# Mean and variance of ageing shifts: a two-trap model and the Poisson law

Consider a population of nominally identical pMOS transistors under negative bias stress, in which each charged defect in the gate dielectric shifts the threshold voltage by a random step. If the number of charged defects is Poisson distributed with mean $N$, and the steps are independent and exponential with mean $h$, the shift has mean $m$ and variance $\sigma^2$ given by

$$
m = Nh, \qquad \sigma^2 = 2Nh^2 = 2hm. \tag{1}
$$

We first obtain (1) from the smallest model that obeys it, which has at most two traps per transistor. We then derive it for a Poisson count and compare the two distributions, in their moments and in their tails.

## Premises

Trapped positive charge makes the pMOS threshold more negative, so we work with $S=-\Delta V_{\mathrm{th}}\ge 0$. Angle brackets denote an average over devices at one stress time, with the threshold read before any recovery. Three premises hold throughout.

1. **The steps add.** A device with $n$ charged defects has $S=s_1+\dots+s_n$, and $S=0$ if $n=0$.
2. **Each step is exponential.** Its probability density is $e^{-s/h}/h$ for $s\ge0$, with the same $h$ for all defects and all stress times.
3. **The steps are independent** of one another and of the count $n$.

Integration over the step density gives $\langle s^k\rangle=k!\,h^k$. A single step therefore has mean $h$, mean square $2h^2$ and variance $h^2$.

Convolving $n\ge1$ step densities gives the density of $S$ at the value $v$, for devices with $n$ charged defects:

$$
f_n(v)=\frac{v^{\,n-1}e^{-v/h}}{h^n\,(n-1)!}. \tag{2}
$$

Integrating (2) from $v$ to infinity gives the fraction of these devices whose shift exceeds $v$. With $x=v/h$, it is

$$
Q_n(x)=\frac{\Gamma(n,x)}{(n-1)!}=e^{-x}\sum_{j=0}^{n-1}\frac{x^j}{j!}, \tag{3}
$$

where $\Gamma(n,x)$ is the upper incomplete gamma function.

## What the count has to satisfy

Take the devices with a given $n$. Their mean shift is $nh$. The square of their shift contains $n$ terms $s_i^2$, each with mean $2h^2$, and $n(n-1)$ cross terms $s_is_j$, each with mean $h^2$ by independence. Their mean square shift is thus $[2n+n(n-1)]h^2$.

Now average over any distribution of $n$ with mean $N=\langle n\rangle$ and finite variance, and subtract $m^2$:

$$
m=Nh,\qquad \sigma^2=2hm+h^2\left[\langle n(n-1)\rangle-N^2\right]. \tag{4}
$$

The mean in (1) needs no further assumption. The variance in (1) holds if and only if the bracket vanishes:

$$
\langle n(n-1)\rangle=N^2, \quad\text{or equivalently}\quad \operatorname{Var}(n)=N. \tag{5}
$$

Condition (5) also explains the factor 2. At fixed $n$, the scatter of the step sizes gives a variance $nh^2$, which averages to $Nh^2$. The scatter of the count moves the conditional mean $nh$ from device to device and adds $h^2\operatorname{Var}(n)$, which under (5) is another $Nh^2$. Step size and count each supply half of the variance. If all steps were equal to $h$, the first half would vanish and the variance would be $hm$.

## One trap is too few

Let a trap be either neutral or singly charged. If no device has more than one trap, $n$ is 0 or 1, and $n(n-1)$ vanishes in every device. Equation (4) becomes

$$
\sigma^2=2hm-m^2, \tag{6}
$$

which falls short of (1) for any $m>0$.

Giving every device the same number $M$ of independent traps does not remove the shortfall. If each is charged with probability $p$, the count is binomial, with $N=Mp$ and $\langle n(n-1)\rangle=M(M-1)p^2$. Then

$$
\sigma^2=2hm-\frac{m^2}{M}. \tag{7}
$$

The shortfall tends to zero as $M\to\infty$ at fixed $m$, but it is present at every finite $M$. A finite model with independent, equivalent traps must therefore let the number of traps vary between devices.

## The two-trap model

Let a fraction $w$ of the devices contain two traps and the rest contain none. Each trap is charged with probability $p>0$, independently of the other. Then $N=2wp$. A device has both traps charged with probability $wp^2$, and in that state $n(n-1)=2$, so $\langle n(n-1)\rangle=2wp^2$.

Condition (5) reads $2wp^2=4w^2p^2$, and its nonzero solution is $w=1/2$, whatever the value of $p$. **Half of the devices have two traps, and half have none.** The mean count is then $N=p$, and the three charge states have the probabilities

$$
P_0=1-p+\frac{p^2}{2},\qquad P_1=p(1-p),\qquad P_2=\frac{p^2}{2}. \tag{8}
$$

Since one trap fails by (6), this model has the smallest possible maximum count. Its count distribution is also unique among those confined to $n=0,1,2$. Condition (5) fixes $P_2=N^2/2$, the mean fixes $P_1=N-N^2$, and normalisation fixes $P_0$. Because $P_1$ cannot be negative, the model covers $0<N\le1$.

### Distribution and moments in closed form

Weighting (2) with (8) gives the full density of the shift:

$$
f(v)=P_0\,\delta(v)+\left(\frac{P_1}{h}+\frac{P_2\,v}{h^2}\right)e^{-v/h},\qquad v\ge0. \tag{9}
$$

The delta function represents the devices that have not shifted. Direct integration of (9) gives

$$
\begin{aligned}
\langle S\rangle&=(P_1+2P_2)\,h=p\,h,\\
\langle S^2\rangle&=(2P_1+6P_2)\,h^2=(2p+p^2)\,h^2,\\
\langle S^3\rangle&=(6P_1+24P_2)\,h^3=(6p+6p^2)\,h^3.
\end{aligned}
\tag{10}
$$

Subtracting $m^2=p^2h^2$ from the second line cancels its $p^2$ term and leaves

$$
m=ph,\qquad \sigma^2=2ph^2=2hm.
$$

This is (1) with $N=p$, obtained without a limit or an expansion in $p$.

The fraction of devices whose shift exceeds $v=xh$ follows from (3):

$$
Q_{\mathrm{two}}(x)=e^{-x}\left[P_1+P_2(1+x)\right]. \tag{11}
$$

### Ageing in time

Let each trap start neutral, capture a hole at the constant rate $1/\tau_c$ when neutral, and emit it at the constant rate $1/\tau_e$ when charged. Its occupation obeys $dp/dt=(1-p)/\tau_c-p/\tau_e$, with the solution

$$
p(t)=\frac{\tau_e}{\tau_c+\tau_e}\left[1-e^{-t(1/\tau_c+1/\tau_e)}\right]. \tag{12}
$$

The choice $w=1/2$ did not depend on $p$, so $\sigma^2=2hm$ holds at every stress time. On a plot of variance against mean, the ageing population moves along a straight line of slope $2h$ through the origin.

## Numbers for a model pMOS

Take a model of a planar pMOS with a SiON gate dielectric and a gate length $L$ of 28 nm. We assume a width $W$ of 100 nm and a gate capacitance per area $C_{\mathrm{ox}}$ of 0.025 F/m². One elementary charge $q$, spread uniformly at the channel interface, shifts the threshold by $q/(C_{\mathrm{ox}}WL)$, which is 2.29 mV. We set

$$
h=g\,\frac{q}{C_{\mathrm{ox}}WL}, \tag{13}
$$

with an assumed factor $g$ of 2, so that $h$ is 4.58 mV. For the trap under stress we assume a capture time $\tau_c$ of 100 s and an emission time $\tau_e$ of 400 s. All numbers below belong to this model and rest on these assumed parameters.

The table follows from (10) and (12). Its last column is for a population with one trap in every device, which has the same mean shift but, by (6), has $\sigma^2/2m=h(1-p/2)$.

| Stress time (s) | $p=N$ | $m$ (mV) | $\sigma$, two-trap (mV) | $\sigma^2/2m$, two-trap (mV) | $\sigma^2/2m$, one trap (mV) |
|---|---|---|---|---|---|
| 10 | 0.0940 | 0.430 | 1.98 | 4.58 | 4.36 |
| 100 | 0.571 | 2.61 | 4.89 | 4.58 | 3.27 |
| 1000 | 0.800 | 3.66 | 5.79 | 4.58 | 2.75 |

In the two-trap population, $\sigma^2/2m$ returns the mean step at each time. In the one-trap population it falls as the traps fill, although the steps themselves do not change.

## The general statement

Now let the count be Poisson distributed, with probabilities $e^{-N}N^n/n!$ and any $N>0$. Its generating function is

$$
G(z)=\langle z^n\rangle=e^{N(z-1)}. \tag{14}
$$

Such a count arises if the number of traps per device is Poisson with mean $\nu$ and each trap is charged independently with probability $p$. Each trap then contributes a factor $1-p+pz$ to $z^n$ on average. Averaging over the number of traps gives $e^{\nu p(z-1)}$, which is (14) with $N=\nu p$.

Differentiating (14) twice at $z=1$ gives $\langle n(n-1)\rangle=N^2$. Condition (5) is met, and (4) becomes (1). The general statement is thus proved under premises 1 to 3 and a Poisson count.

The higher moments follow from the same function. One step has $\langle e^{-us}\rangle=1/(1+hu)$ for $u\ge0$, and independent steps multiply, so $\langle e^{-uS}\rangle=G\big(1/(1+hu)\big)$. For the Poisson count,

$$
\ln\langle e^{-uS}\rangle=-\frac{Nhu}{1+hu}=N\sum_{k=1}^{\infty}(-hu)^k,\qquad hu<1.
$$

The cumulants $\kappa_k$ are defined as the coefficients of $(-u)^k/k!$ in this series. Hence

$$
\kappa_k=k!\,Nh^k. \tag{15}
$$

Here $\kappa_1$ is the mean, $\kappa_2$ the variance and $\kappa_3$ the third central moment. The fraction of devices beyond $v=xh$ is the weighted sum of (3):

$$
Q_{\mathrm{P}}(x)=\sum_{n=1}^{\infty}\frac{e^{-N}N^n}{n!}\,Q_n(x). \tag{16}
$$

## Comparing the two models

With $p=N$, the generating function of the two-trap count (8) is

$$
G_{\mathrm{two}}(z)=\tfrac12+\tfrac12(1-N+Nz)^2=1+N(z-1)+\tfrac12N^2(z-1)^2.
$$

This is the Taylor series of (14) about $z=1$, cut off after the second order. By (4), the mean and variance of $S$ depend on the count through $G'(1)$ and $G''(1)$, so the two models share both.

They part at the third moment. Inserting (10) into $\kappa_3=\langle S^3\rangle-3m\langle S^2\rangle+2m^3$ gives

$$
\kappa_{3,\mathrm{two}}=(6N-N^3)\,h^3,
$$

which lies below the Poisson value $6Nh^3$ by the fraction $N^2/6$.

The next table compares the two models after 1000 s of stress. The Poisson population has $\nu=1$, so that $N$ is 0.800 in both. The last column is a Gaussian with the same mean and variance, whose tail is $Q_{\mathrm{G}}(x)=\tfrac12\operatorname{erfc}\big[(x-N)/(2\sqrt N)\big]$. The sum (16) is taken through $n=20$. Since $Q_n\le1$, the omitted part is at most the Poisson probability of $n\ge21$, which is bounded by $N^{21}/21!$, or 1.8 × 10⁻²².

| Quantity | Two-trap | Poisson | Gaussian |
|---|---|---|---|
| Probability of $n=0$ | 0.520 | 0.449 | not defined |
| Probability of $n=1$ | 0.160 | 0.359 | not defined |
| Probability of $n=2$ | 0.320 | 0.144 | not defined |
| Probability of $n\ge3$ | 0 | 0.0474 | not defined |
| Mean (mV) | 3.66 | 3.66 | 3.66 |
| Standard deviation (mV) | 5.79 | 5.79 | 5.79 |
| $\kappa_3$ (mV³) | 411 | 460 | 0 |
| Fraction above 10 mV | 0.133 | 0.124 | 0.137 |
| Fraction above 30 mV | 0.00367 | 0.00481 | 2.70 × 10⁻⁶ |
| Fraction above 50 mV | 7.17 × 10⁻⁵ | 1.55 × 10⁻⁴ | 6.09 × 10⁻¹⁶ |
| Shift exceeded by one device in a million (mV) | 71.0 | 78.2 | 31.2 |

Equal means and variances do not give equal tails. At 50 mV the Poisson fraction is 2.16 times the two-trap fraction. This ratio grows without bound as the limit is raised: $e^xQ_{\mathrm{two}}$ is linear in $x$, while the positive terms of $e^xQ_{\mathrm{P}}$ include $x^2$ and higher powers, from devices with three or more charged defects. The Gaussian puts the one-in-a-million shift at less than half of the Poisson value.

The gap between the Poisson and two-trap curves widens toward rarer devices, and the Gaussian falls ever further below both. Each curve gives the shift exceeded by a given fraction of the devices after 1000 s of stress, with the same $N$ of 0.800 and $h$ of 4.58 mV, and hence the same mean and variance. At the marked fraction of one in a million, the shifts are 78.2 mV for the Poisson count, 71.0 mV for the two-trap model and 31.2 mV for the Gaussian.

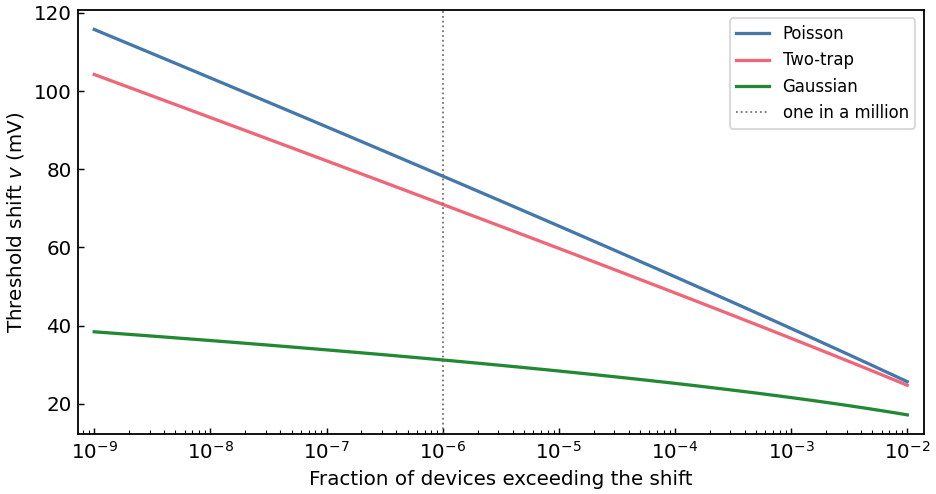

## Consequences for lifetime projection

**Extracting the parameters.** Inverting (1) gives the mean step and the mean count from the mean and variance of the shifts:

$$
h=\frac{\sigma^2}{2m},\qquad N=\frac{2m^2}{\sigma^2}.
$$

These formulas hold for both models. A straight line $\sigma^2=2hm$ therefore does not establish that the count is Poisson, and a tail projection with (16) needs that as a separate premise.

**Projecting the spread.** At fixed $h$, the standard deviation grows as $\sigma=\sqrt{2hm}$, while the relative spread $\sigma/m=\sqrt{2/N}$ falls. Take a Poisson population with the step (13) and enough traps to reach a mean shift of 30 mV at end of life. Its mean count is 6.55, beyond the range of the two-trap model, and its standard deviation is 16.6 mV, or 55.2 % of the mean.

**Scaling the gate area.** Let the trap density per area, $p$, $g$ and $C_{\mathrm{ox}}$ be independent of the gate area $WL$. Then $N$ is proportional to $WL$ and, by (13), $h$ is proportional to $1/WL$. The mean shift $Nh$ does not depend on the area, while the variance $2Nh^2$ is proportional to $1/WL$. A transistor with a quarter of the area has the same mean shift and twice the standard deviation.